# Reading a bit's probability from its offset cost

In a model network of thermally fluctuating magnetic bits, the parameters that best fit some data are loaded into a device where one bit, $m=\pm1$, also feels a constant stray field $B^{\rm off}$. This multiplies each state's Boltzmann weight by $e^{\delta m}$, with $\delta=B^{\rm off}/B_T$ and $B_T$ the thermal field. The curves show the Kullback–Leibler divergence $D(p^*\|p_{\rm dev})$ of the device from the best model $p^*$, for three choices of $P_+$, the probability of $m=+1$ in $p^*$.

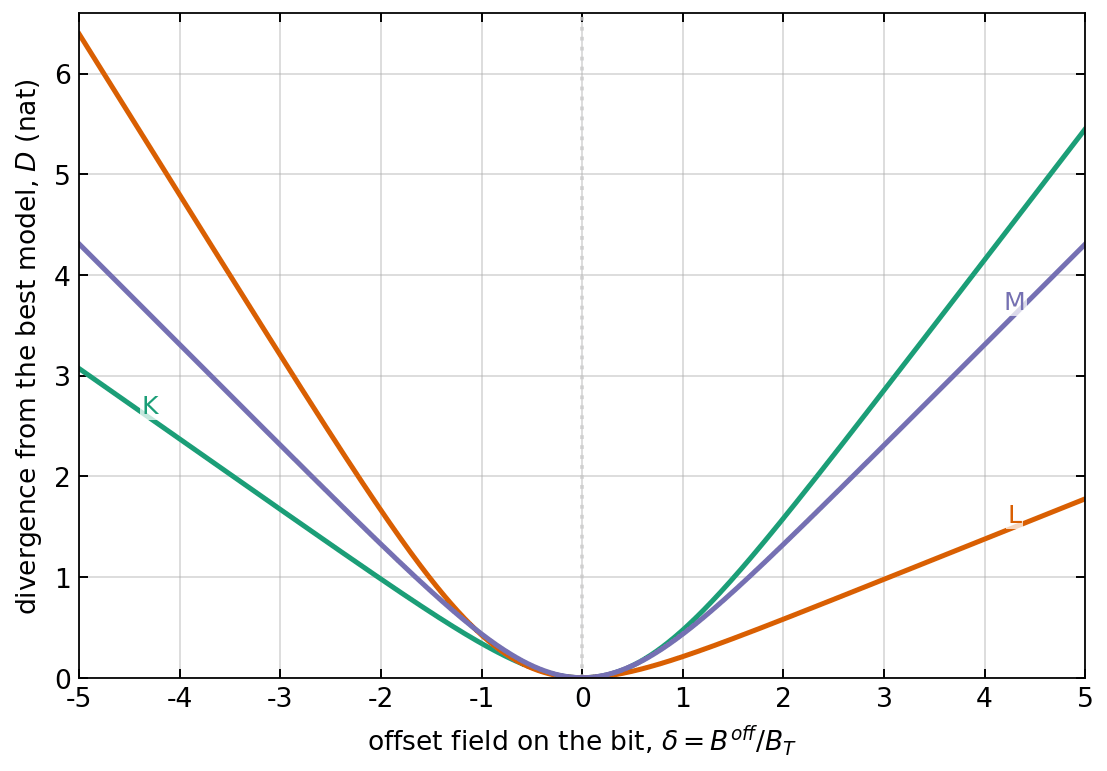

**Which $P_+$ belongs to the teal curve K?**

- **A.** 0.31
- **B.** 0.35
- **C.** 0.65
- **D.** 0.70

**Answer: B.**

Use the straight left branch. A strong negative offset pins the bit at $-1$. The $+1$ states, which should carry weight $P_+$, are suppressed by $e^{-2|\delta|}$, so

$$D\simeq 2|\delta|P_+ +\ln(1-P_+).$$

The slope alone therefore gives the probability. Between $\delta=-5$ and $-3$, K drops from about 3.1 to 1.7 nat, or 0.7 per unit of $\delta$. Half of that is 0.35. The right branch offers an independent check: its slope should be $2(1-P_+)$.

**Why the others fail**

- **A** comes from the chord between the minimum and the left edge, $3.07/5\approx0.61$, halved. The chord includes the rounded bottom. Extended to $\delta=0$, the straight branch meets the axis below zero, at $\ln(1-P_+)$.
- **C** swaps the two states. It would give K's mirror image, with the steeper branch on the left. The curvature at the minimum, $4P_+(1-P_+)$, is the same for 0.35 and 0.65, so only the asymmetry separates them.
- **D** takes the slope itself as the probability. The factor 2 is missing: between $m=+1$ and $m=-1$, the exponent $\delta m$ changes by $2\delta$.